# Orbiting resonances from the parabolic-barrier connection

## 1. The barrier

Take one partial wave $l$ of a structureless ion–molecule pair with reduced mass $\mu$. Outside a core the interaction is $-C/r^4$ with $C=\alpha_{\rm p}q^2/(8\pi\epsilon_0)$. Here $\alpha_{\rm p}$ is the polarizability volume, $q$ the elementary charge and $\epsilon_0$ the vacuum permittivity. With the Langer convention $\Lambda=l+\tfrac12$,

$$V(r)=\frac{\hbar^2\Lambda^2}{2\mu r^2}-\frac{C}{r^4}=V_b\left(\frac{2}{y^2}-\frac1{y^4}\right),\qquad y=\frac r{r_b}.$$

The maximum is the unstable circular orbit:

$$r_b=\frac{2\sqrt{\mu C}}{\hbar\Lambda},\qquad V_b=\frac{\hbar^4\Lambda^4}{16\mu^2C},\qquad \hbar\Omega\equiv\hbar\sqrt{\frac{|V''(r_b)|}{\mu}}=\frac{4\sqrt2\,V_b}{\Lambda}.$$

**Premise 1.** The barrier is replaced by its parabola. The radial function $u$ then obeys

$$\frac{d^2u}{dz^2}+(z^2+2\varepsilon)u=0,\qquad z=(\sqrt2\Lambda)^{1/2}(y-1),\qquad \varepsilon=\frac{E-V_b}{\hbar\Omega}.\tag{1}$$

Below the top the barrier integral between the turning points is

$$K=\int\sqrt{-2\varepsilon-z^2}\,dz=-\pi\varepsilon .$$

Above the top, $K=-\pi\varepsilon$ is the definition.

**Conventions.** The time factor is $e^{-iEt/\hbar}$. A resonance is a pole at a complex energy, and its full width is $-2\,\mathrm{Im}\,E$. $\Gamma(\cdot)$ is the gamma function; its argument $\arg\Gamma(\tfrac12+i\varepsilon)$ is continuous and vanishes at $\varepsilon=0$.

## 2. Connection across the parabola

Put $s=\tfrac12-i\varepsilon$ and integrate along the ray $\arg t=\pi/4$:

$$u(z)=\int_0^\infty g\,dt,\qquad g=t^{s-1}\exp\!\left[i\left(\tfrac14t^2+zt+\tfrac12z^2\right)\right].$$

The operator in (1) turns $g$ into $\partial_t(2itg)$. Since $tg$ vanishes at both ends, $u$ solves (1).

At large $|z|$ there are two contributions:

- The end point $t=0$ gives $\Gamma(s)(-iz)^{-s}e^{iz^2/2}$, with $\arg(-iz)=\mp\pi/2$ for $z\gtrless0$.
- For $z<0$ the saddle at $t=2|z|$ adds $\sqrt{4\pi}\,e^{i\pi/4}(2|z|)^{s-1}e^{-iz^2/2}$.

Divide by $\sqrt{2\pi}\,e^{i\pi/4}2^{-i\varepsilon/2}$ and write $\theta=\tfrac12z^2+\varepsilon\ln(\sqrt2|z|)$:

$$|z|^{1/2}u\simeq\begin{cases}e^{-i\theta}+Re^{i\theta},&z\to-\infty,\\ Te^{i\theta},&z\to+\infty,\end{cases}$$

$$R=-i\,\frac{\Gamma(s)\,e^{-\pi\varepsilon/2}}{\sqrt{2\pi}},\qquad T=\frac{\Gamma(s)\,e^{\pi\varepsilon/2}}{\sqrt{2\pi}}.\tag{2}$$

On either side $e^{-i\theta}$ runs toward the barrier and $e^{i\theta}$ away from it. For real $\varepsilon$, $|\Gamma(s)|^2=\pi/\cosh\pi\varepsilon$. Hence

$$\rho\equiv|R|=e^{-L/2},\qquad |T|^2=1-\rho^2,\qquad L\equiv\ln\!\left(1+e^{-2K}\right).$$

## 3. Closing the well

**Premise 2.** The well holds the WKB wave $k^{-1/2}\cos\left(\int_a^rk\,dr-\pi/4\right)$, with $\hbar k=\sqrt{2\mu(E-V)}$ and inner turning point $a$. This wave is matched to the $z\to-\infty$ form of the parabolic solution.

The well action is $\alpha=\int_a^{r_1}k\,dr$. The limit $r_1$ is the inner edge of the barrier, or $r_b$ above the top. For a hard wall at $a$, subtract $\pi/4$ from both integrals.

On the parabola, for either sign of $\varepsilon$ and $z\to-\infty$,

$$\int_r^{r_1}k\,dr\simeq\theta+\tfrac12(\varepsilon-\varepsilon\ln|\varepsilon|).\tag{3}$$

So the well enters as a boundary condition with a single phase:

$$|z|^{1/2}u\propto\cos\!\left(\chi-\theta-\tfrac\pi4\right),\qquad \chi=\alpha-\tfrac12(\varepsilon-\varepsilon\ln|\varepsilon|).\tag{4}$$

By (4), a wave $Ae^{i\theta}$ entering the well returns as $-ie^{2i\chi}Ae^{-i\theta}$.

Send in a wave of unit amplitude from outside. The parabola is symmetric, so $A=T-iRe^{2i\chi}A$. With (2),

$$A=\frac{T}{1+\rho\,e^{2i\Phi}},\qquad \Phi=\chi-\tfrac12\arg\Gamma(\tfrac12+i\varepsilon)=\alpha-\frac\phi2,\tag{5}$$

$$\phi=\varepsilon-\varepsilon\ln|\varepsilon|+\arg\Gamma(\tfrac12+i\varepsilon).$$

To continue (5) to complex energy, write $\rho e^{2i\Phi}=e^{2iF}$. The poles satisfy, with integer $v$,

$$F(\varepsilon)\equiv\chi-\frac i2\left[\ln\Gamma(\tfrac12-i\varepsilon)-\frac{\pi\varepsilon}2-\frac12\ln2\pi\right]=\left(v+\tfrac12\right)\pi .\tag{6}$$

On the real axis $F=\Phi+iL/4$.

## 4. The smallest model

Keep one channel in the well and one outside. Join them by a barrier of constant $K$, and let the phase be linear in energy:

$$\Phi=\frac\pi2+\frac{\pi(E-E_0)}{\hbar\omega}.$$

The pole condition $\Phi+iL/4=(v+\tfrac12)\pi$ is then a linear equation. Its roots are $E_v-i\Gamma_v/2$ with

$$E_v=E_0+v\hbar\omega,\qquad \Gamma_v=\frac{\hbar\omega}{2\pi}\ln\!\left(1+e^{-2K}\right).\tag{7}$$

In this model (7) is exact for every $K$.

**Origin of the logarithm.** The probability in a pole state decays as $e^{-\Gamma_vt/\hbar}$. After one period $2\pi/\omega$ this factor is $e^{-L}=\rho^2$, the probability of one reflection.

**Line shape.** From (5), $|A|^2=\sinh b/(\cosh b-\cos x)$ with $b=L/2$ and $x=2\Phi-\pi$. This Poisson kernel has the expansion $\sum_v2b/[(x-2\pi v)^2+b^2]$, so

$$|A|^2=\frac{\hbar\omega}{2\pi}\sum_{v=-\infty}^{\infty}\frac{\Gamma_v}{(E-E_v)^2+\Gamma_v^2/4}.$$

The intensity in the well is a sum of Lorentzians with the positions and widths (7), whether or not they overlap.

## 5. The general statement

Now let $K$ and $\Phi$ depend on energy as in (5). Define the real energy $E_v$, with reduced value $\varepsilon_v$, by $\Phi=(v+\tfrac12)\pi$. Primes denote $d/d\varepsilon$ at $\varepsilon_v$, and $\psi$ is the digamma function. Then

$$\hbar\omega\equiv\frac{dE}{dv}=\frac{\pi\hbar\Omega}{\Phi'},\qquad \Phi'=\chi'-\tfrac12\,\mathrm{Re}\,\psi(\tfrac12+i\varepsilon_v).$$

**Premise 3.** $\Phi'>0$, and $F$ is taken as linear between $\varepsilon_v$ and the pole. Equation (6) gives

$$\varepsilon-\varepsilon_v=-\frac{L}{4\Phi'}\,\frac{\kappa+i}{1+\kappa^2},\qquad \kappa=\frac{L'}{4\Phi'}=\frac{\pi}{2\Phi'(1+e^{2K})}.\tag{8}$$

The smallest model is the case $\kappa=0$.

**Premise 4.** $\kappa\ll1$. Then (8) becomes

$$\boxed{\alpha(E_v)-\frac\phi2=\left(v+\tfrac12\right)\pi,\qquad \Gamma_v=\frac{\hbar\omega}{2\pi}\ln\!\left(1+e^{-2K}\right)}\tag{9}$$

with $K$ and $\omega$ taken at $E_v$.

**Well below the top.** The bounds $1-\tfrac12e^{-2K}<Le^{2K}<1$ give

$$\Gamma_v\to\Gamma_{\rm deep}=\frac{\hbar\omega}{2\pi}e^{-2K}.$$

Stirling's series gives $\phi\simeq1/(24\varepsilon)\to0$, which leaves the Bohr–Sommerfeld rule for $\alpha$.

**At the top.** The slope $\alpha'=\chi'-\tfrac12\ln|\varepsilon|$ diverges for smooth $\chi$. The term $\phi/2$ cancels the divergence: $\Phi'=\chi'+\ln2+\gamma_E/2$, with Euler's constant $\gamma_E$. So $\hbar\omega$ stays finite when it is computed from $\Phi$.

## 6. Numbers for a Li⁺ + H₂ model

Take masses of 7 amu and 2 amu. Assume an isotropic polarizability volume of 0.8 Å$^3$ and a hard wall at $a$ = 2 Å. Then $\mu$ = 1.56 amu and $C$ = 5.76 eV Å$^4$.

Define the model as the parabola (1), closed by (4) with $\chi=\chi_0+\tau\varepsilon$. Fix both coefficients from the $1/r^4$ tail at $E=V_b$, where

$$k\,dr=\frac{\Lambda}{\sqrt2}\left(\frac1{y^2}-1\right)dy,\qquad \frac{\partial k}{\partial\varepsilon}\,dr=\frac{2y^2\,dy}{1-y^2}.$$

By (3) and (4), $\chi=\int_a^rk\,dr-\pi/4+\theta$. Evaluate this and its $\varepsilon$ derivative at $\varepsilon=0$, and let $y\to1$. The logarithms of $1-y$ cancel. With $y_a=a/r_b$,

$$\chi_0=\frac\Lambda{\sqrt2}\left(\frac1{y_a}+y_a-2\right)-\frac\pi4,$$

$$\tau=\tfrac12\ln(8\sqrt2\,\Lambda)-2+2y_a-2\,\mathrm{artanh}\,y_a .$$

The table follows the level $v=1$ through three partial waves. The pole is the complex root of (6), found by Newton iteration from $\varepsilon_v$ without Premises 3 and 4. All values belong to the model.

| | $l=25$ | $l=26$ | $l=27$ |
|---|---|---|---|
| $V_b$ (meV) | 33.13 | 38.64 | 44.81 |
| $\hbar\Omega$ (meV) | 7.35 | 8.25 | 9.22 |
| $\chi_0$ | 5.820 | 5.200 | 4.611 |
| $\tau$ | 0.695 | 0.694 | 0.690 |
| $K$ | 2.87 | 0.981 | −0.191 |
| $\hbar\omega$ (meV) | 29.9 | 18.8 | 17.5 |
| $\kappa$ | 0.0065 | 0.14 | 0.56 |
| $E_v$ from (9) (meV) | 26.42 | 36.07 | 45.37 |
| Pole position (meV) | 26.42 | 36.04 | 44.92 |
| $\Gamma_v$ from (9) (meV) | 0.0153 | 0.394 | 2.51 |
| Pole width (meV) | 0.0153 | 0.385 | 1.85 |
| $\Gamma_{\rm deep}$ (meV) | 0.0153 | 0.421 | 4.08 |

- Raising $l$ pushes the level up through the barrier top. At $l=27$, $K<0$ and $E_v$ lies above $V_b$.
- Each pole lies below $E_v$ and is narrower than $\Gamma_v$, the directions that (8) gives for $\kappa>0$.
- The pole width falls short of $\Gamma_v$ by 0.0056 %, 2.3 % and 26 %. The gap grows with $\kappa$, the parameter that vanishes in the smallest model.
- Replacing the logarithm by $e^{-2K}$ widens the gap in every column: $\Gamma_{\rm deep}/\Gamma_v$ is 1.002, 1.069 and 1.624.

How close to the barrier top does each width formula hold? The plot shows $\Gamma_{\rm deep}$, $\Gamma_v$ from (9) and the width $\Gamma_v/(1+\kappa^2)$ from (8), with $\tau$ held at 0.690, in units of $\hbar\omega$ against $K$, together with the three pole widths of the table. The curves merge well below the top; as $K$ falls, $\Gamma_{\rm deep}$ overshoots first and $\Gamma_v$ later, while (8) stays close to all three poles.

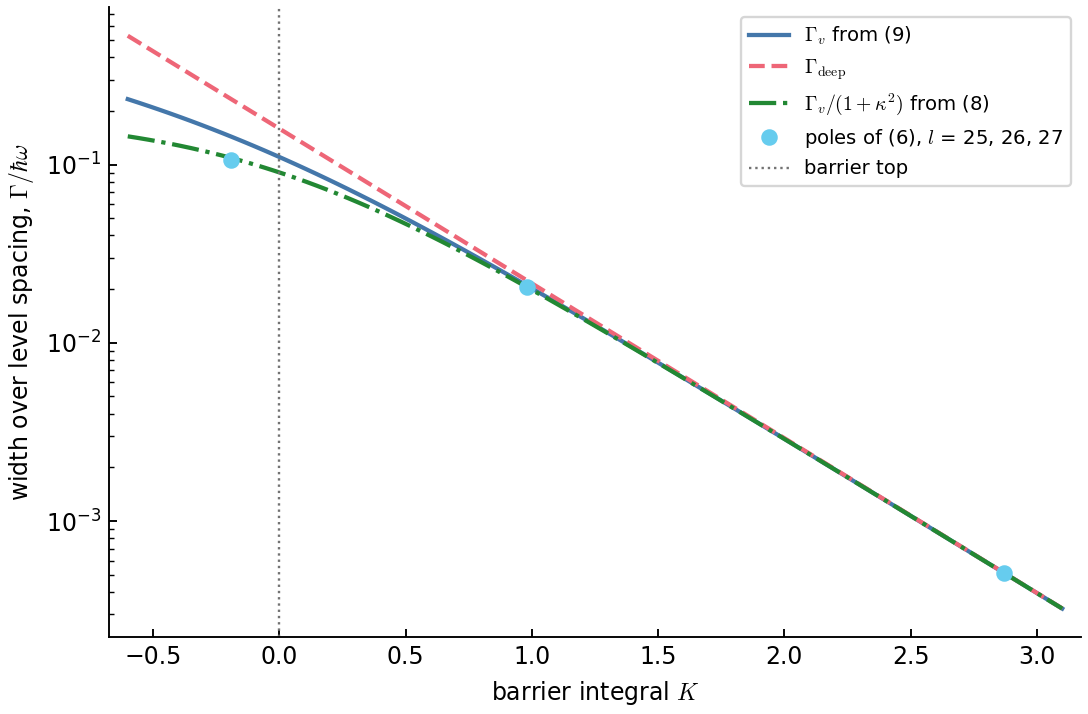

